\section*{Barrier and geometry from two tunnelling doublets}

\subsection*{Data and model}

In a one-dimensional model of the inversion of NH$_3$, let $x$ be the signed distance of the nitrogen atom from the plane of a rigid H$_3$ triangle. With $m_{\mathrm H}=1.008$ amu and $m_{\mathrm N}=14.003$ amu, the reduced mass is
\begin{equation}
\mu=\frac{3m_{\mathrm H}m_{\mathrm N}}{3m_{\mathrm H}+m_{\mathrm N}}=2.487\ \mathrm{amu}.
\end{equation}
Tunnelling splits each level $n=v_2$ below the barrier top into a doublet with splitting $\Delta_n$. Let $G$ be the distance between the centres of the doublets $n=0$ and $n=1$, and quote energies as wavenumbers $E/hc$. The following values are made for the exercise and rounded as data are, with independent standard uncertainties:
\begin{equation}
\begin{aligned}
\Delta_0&=(0.79\pm 0.01)\ \mathrm{cm}^{-1},\\
\Delta_1&=(36\pm 1)\ \mathrm{cm}^{-1},\\
G&=(950\pm 5)\ \mathrm{cm}^{-1}.
\end{aligned}
\end{equation}
We assume two parabolic wells joined by a flat barrier,
\begin{equation}
V(x)=\begin{cases}
V_b, & |x|\le d,\\
\tfrac12\mu\omega^2(|x|-a)^2, & |x|>d,
\end{cases}
\end{equation}
where continuity fixes $d=a-\sqrt{2V_b/\mu\omega^2}$, taken to be positive. The unknowns are $\omega$, $V_b$ and $a$, and the values inferred below belong to this model. At each prompt, write down your answer before reading on.

\subsection*{From the barrier to the splitting}

Measure lengths in $\ell=\sqrt{\hbar/\mu\omega}$ and define
\begin{equation}
y=\frac{x}{\ell},\quad A=\frac{a}{\ell},\quad B=\frac{V_b}{\hbar\omega},\quad z=A-y .
\end{equation}
The Hamiltonian in units of $\hbar\omega$ is $-\tfrac12\,d^2/dy^2+V/\hbar\omega$, and $z$ runs from the right minimum towards the barrier. A level of energy $E_n=(n+\tfrac12)\hbar\omega$ has its inner turning point at $z_n=\sqrt{2n+1}$. The plateau begins at $z_b=\sqrt{2B}$ and has the full width $w=2(A-z_b)$. With $\kappa=\sqrt{2(V-E_n)/\hbar\omega}$, the barrier integral between the inner turning points is
\begin{equation}
\theta_n=\frac1\hbar\int|p|\,dx=\int_{-(A-z_n)}^{A-z_n}\kappa\,dy .
\end{equation}
We work to leading order for $z_b\gg z_n$ and $e^{-\theta_n}\ll1$.

\paragraph{Predict.} Is the splitting proportional to $e^{-\theta_n}$ or to $e^{-2\theta_n}$?

\paragraph{Answer.} Let $\varphi(y)$ be the normalised state of the right well alone, positive in the barrier. The even and odd states are $\psi_\pm=[\varphi(y)\pm\varphi(-y)]/\sqrt2$. Multiply the Schr\"odinger equation of each by the other state, subtract, and integrate over $y>0$:
\begin{equation}
\frac{\Delta_n}{\hbar\omega}\int_0^\infty\psi_+\psi_-\,dy=\tfrac12\psi_+(0)\,\psi_-'(0).
\end{equation}
The integral is $\tfrac12$ to leading order, so $\Delta_n=2\hbar\omega\,\varphi(0)\varphi'(0)$, with the prime denoting $d/dy$. Inside the barrier the WKB form is
\begin{equation}
\varphi=\frac{C_n}{\sqrt\kappa}\exp\Bigl(-\int_{z_n}^{z}\kappa\,dz\Bigr).
\label{eq:wkb}
\end{equation}
At the centre the exponent is $-\theta_n/2$ and $\varphi'=\kappa\varphi$. Hence $\Delta_n=2\hbar\omega\,C_n^2e^{-\theta_n}$, with a single power of $e^{-\theta_n}$.

\paragraph{Predict.} Which known function fixes $C_n$, even for $n=0$?

\paragraph{Answer.} The normalised oscillator eigenfunction does, because it overlaps with Eq.~\eqref{eq:wkb} in the range $z_n\ll z<z_b$. There, twice the integral in the exponent is
\begin{equation}
\begin{aligned}
F_n(z)&=z\sqrt{z^2-z_n^2}-z_n^2\operatorname{arcosh}\frac{z}{z_n}\\
&=z^2-(n+\tfrac12)\Bigl[1+\ln\frac{4z^2}{z_n^2}\Bigr]+O(z^{-2}).
\end{aligned}
\label{eq:F}
\end{equation}
Equating the two tails, with $\kappa\simeq z$, gives
\begin{equation}
\frac{C_n}{\sqrt z}\Bigl(\frac{2z\sqrt e}{z_n}\Bigr)^{n+1/2}e^{-z^2/2}
=\frac{(2z)^n e^{-z^2/2}}{(2^n n!\sqrt\pi)^{1/2}} .
\end{equation}
The dependence on $z$ cancels. Writing $C_n^2=g_n/2\pi$, we obtain
\begin{equation}
\Delta_n=g_n\frac{\hbar\omega}{\pi}e^{-\theta_n},\qquad
g_n=\frac{\sqrt{2\pi}}{n!}\,(n+\tfrac12)^{n+1/2}e^{-(n+1/2)} .
\label{eq:split}
\end{equation}
The low-level correction is $g_0=\sqrt{\pi/e}=1.075$ and $g_1=1.028$, and Stirling's formula gives $g_n\to1$ for large $n$. We adopt Eq.~\eqref{eq:split} and the harmonic centres $E_n$ for both doublets.

\subsection*{Inverting the data}

\paragraph{Predict.} Which of $\omega$, $V_b$ and $a$ can be found without knowing $\mu$?

\paragraph{Answer.} The centres give $\hbar\omega=G$, and Eq.~\eqref{eq:split} then gives
\begin{equation}
\theta_n=\ln\frac{g_nG}{\pi\Delta_n},\qquad
\theta_0=6.020,\quad\theta_1=2.155.
\label{eq:data}
\end{equation}
In the model, the two parabolic flanks and the plateau contribute
\begin{equation}
\theta_n=F_n(z_b)+wk_n,\qquad k_n=\sqrt{2B-2n-1}.
\label{eq:theta}
\end{equation}
Eliminating $w$ leaves one equation for $B>\tfrac32$:
\begin{equation}
\frac{\theta_0-F_0(\sqrt{2B})}{\sqrt{2B-1}}=\frac{\theta_1-F_1(\sqrt{2B})}{\sqrt{2B-3}} .
\end{equation}
Its numerical root is $B=1.785$, and the common value of the two sides is $w=2.645$. It follows that $k_0=1.60$, $k_1=0.755$ and $A=z_b+w/2=3.212$. With $\ell=0.1195$~\AA,
\begin{equation}
V_b=BG=1696\ \mathrm{cm}^{-1},\qquad
a=A\ell=0.3837\ \mbox{\AA}.
\end{equation}
The mass enters through $\ell$ alone. Thus $\omega$ and $V_b$ are independent of it, while the inferred $a$ is proportional to $\mu^{-1/2}$.

\subsection*{How errors carry through}

\paragraph{Predict.} If $\Delta_0$ were larger, with $\Delta_1$ and $G$ unchanged, would the inferred barrier be lower or higher?

\paragraph{Answer.} Differentiate Eq.~\eqref{eq:theta} with $w=2(A-\sqrt{2B})$. The change $2k_n\,\delta B/z_b$ of the flanks cancels the change caused by the moving edges of the plateau, leaving
\begin{equation}
\delta\theta_n=\frac{w}{k_n}\,\delta B+2k_n\,\delta A .
\end{equation}
Since $k_0^2-k_1^2=2$, this pair of equations has the determinant $-4w/(k_0k_1)$, which is nonzero. Its solution is
\begin{equation}
\delta B=\frac{k_0k_1}{2w}\,(k_0\,\delta\theta_1-k_1\,\delta\theta_0),\qquad
\delta A=\frac{k_0\,\delta\theta_0-k_1\,\delta\theta_1}{4}.
\end{equation}
Define the relative errors $\epsilon_n=\delta\Delta_n/\Delta_n$ and $\epsilon_G=\delta G/G$, so that Eq.~\eqref{eq:data} gives $\delta\theta_n=\epsilon_G-\epsilon_n$. Use $V_b=BG$ and $a\propto AG^{-1/2}$ at fixed $\mu$, and put $\beta=k_0k_1/(2wB)$. To first order,
\begin{equation}
\begin{aligned}
\frac{\delta V_b}{V_b}&=\beta k_1\epsilon_0-\beta k_0\epsilon_1+\bigl[1+\beta(k_0-k_1)\bigr]\epsilon_G,\\
\frac{\delta a}{a}&=-\frac{k_0}{4A}\epsilon_0+\frac{k_1}{4A}\epsilon_1+\Bigl[\frac{k_0-k_1}{4A}-\frac12\Bigr]\epsilon_G .
\end{aligned}
\end{equation}
A larger $\Delta_0$ therefore means a \emph{higher} barrier and a smaller well separation. Call the coefficients in the first line $P_i$, those in the second $Q_i$, and the relative uncertainties of the data $s_i$.

\begin{center}
\begin{tabular}{cccc}
Datum & $s_i$ (\%) & $P_i$ & $Q_i$\\
\hline
$\Delta_0$ & $1.3$ & $0.097$ & $-0.125$\\
$\Delta_1$ & $2.8$ & $-0.206$ & $0.059$\\
$G$ & $0.53$ & $1.109$ & $-0.434$
\end{tabular}
\end{center}

\paragraph{Predict.} The errors of the data are independent. Are those of $V_b$ and $a$ independent too?

\paragraph{Answer.} Independent errors add in variance, so the standard uncertainties and the correlation coefficient $r$ obey
\begin{equation}
\Bigl(\frac{\sigma_V}{V_b}\Bigr)^2=\sum_iP_i^2s_i^2,\quad
\Bigl(\frac{\sigma_a}{a}\Bigr)^2=\sum_iQ_i^2s_i^2,\quad
r=\frac{V_b\,a}{\sigma_V\sigma_a}\sum_iP_iQ_is_i^2 .
\end{equation}
The results are $\sigma_V=14\ \mathrm{cm}^{-1}$, $\sigma_a=0.0012$~\AA\ and $r=-0.92$. The correlation is negative because $P_i$ and $Q_i$ have opposite signs in every row.

\paragraph{Predict.} The fit has $z_b/z_1=1.09$, whereas the derivation took this ratio to be large. Will the fitted potential reproduce the data within their uncertainties when the Schr\"odinger equation is solved numerically?

\paragraph{Answer.} Diagonalise the Hamiltonian with three-point differences, a step of $0.1\,\ell$ and hard walls at $|x|=8.05\,\ell$. The four lowest levels give $\Delta_0=0.83\ \mathrm{cm}^{-1}$, $\Delta_1=30\ \mathrm{cm}^{-1}$ and $G=914\ \mathrm{cm}^{-1}$. This spacing misses the datum by more than its uncertainty. Thus $\sigma_V$ and $\sigma_a$ measure the errors carried over from the data and do not include the error of the leading-order formulas.

\subsection*{Changing the mass}

\paragraph{Predict.} Keep $V(x)$ fixed and replace $\mu$ by $\lambda^2\mu$. Against which power of the mass is $\ln\Delta_n$ nearly a straight line?

\paragraph{Answer.} The force constant $\mu\omega^2$ is fixed, so $\omega\to\omega/\lambda$, $B\to\lambda B$, $z_b\to\sqrt\lambda\,z_b$ and $w\to\sqrt\lambda\,w$. Insert these in Eqs.~\eqref{eq:split} and \eqref{eq:theta}, and expand for large $\lambda$ with Eq.~\eqref{eq:F}:
\begin{equation}
\ln\frac{\Delta_n(\lambda)}{G}=\mathrm{const}-S\lambda+(n-\tfrac12)\ln\lambda+O(\lambda^{-1}).
\end{equation}
Here $G$ and $S=z_b(z_b+w)=8.57$ refer to the original mass. The leading term is linear in $\lambda$, that is, in the square root of the mass.

The expansion for large $\lambda$ can be compared with Eqs.~\eqref{eq:split} and \eqref{eq:theta} by plotting both splittings against $\lambda$, with the fitted $V(x)$ held fixed, together with the lines $\Delta_n(1)\,e^{-S(\lambda-1)}$ for $S=8.57$. On the logarithmic scale the splittings fall almost in parallel, and the linear term accounts for nearly all of the fall even close to the original mass, $\lambda=1$. The vertical line marks the mass of ND$_3$.

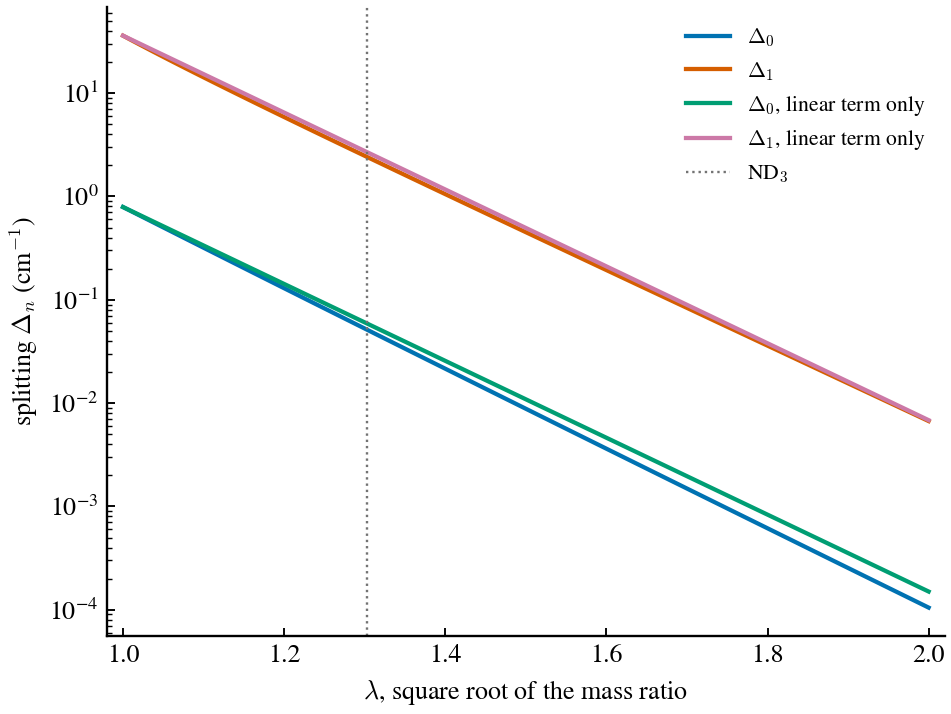

For the ND$_3$ version of the model, $m_{\mathrm D}=2.014$ amu gives $\lambda=1.303$. Equations~\eqref{eq:split} and \eqref{eq:theta} then predict $\Delta_0=0.051\ \mathrm{cm}^{-1}$ and $\Delta_1=2.4\ \mathrm{cm}^{-1}$. The change in $\ln\Delta_0$ is $-2.73$, of which the linear term $-S(\lambda-1)$ supplies $-2.59$ and the logarithmic term $-\tfrac12\ln\lambda$ supplies $-0.13$.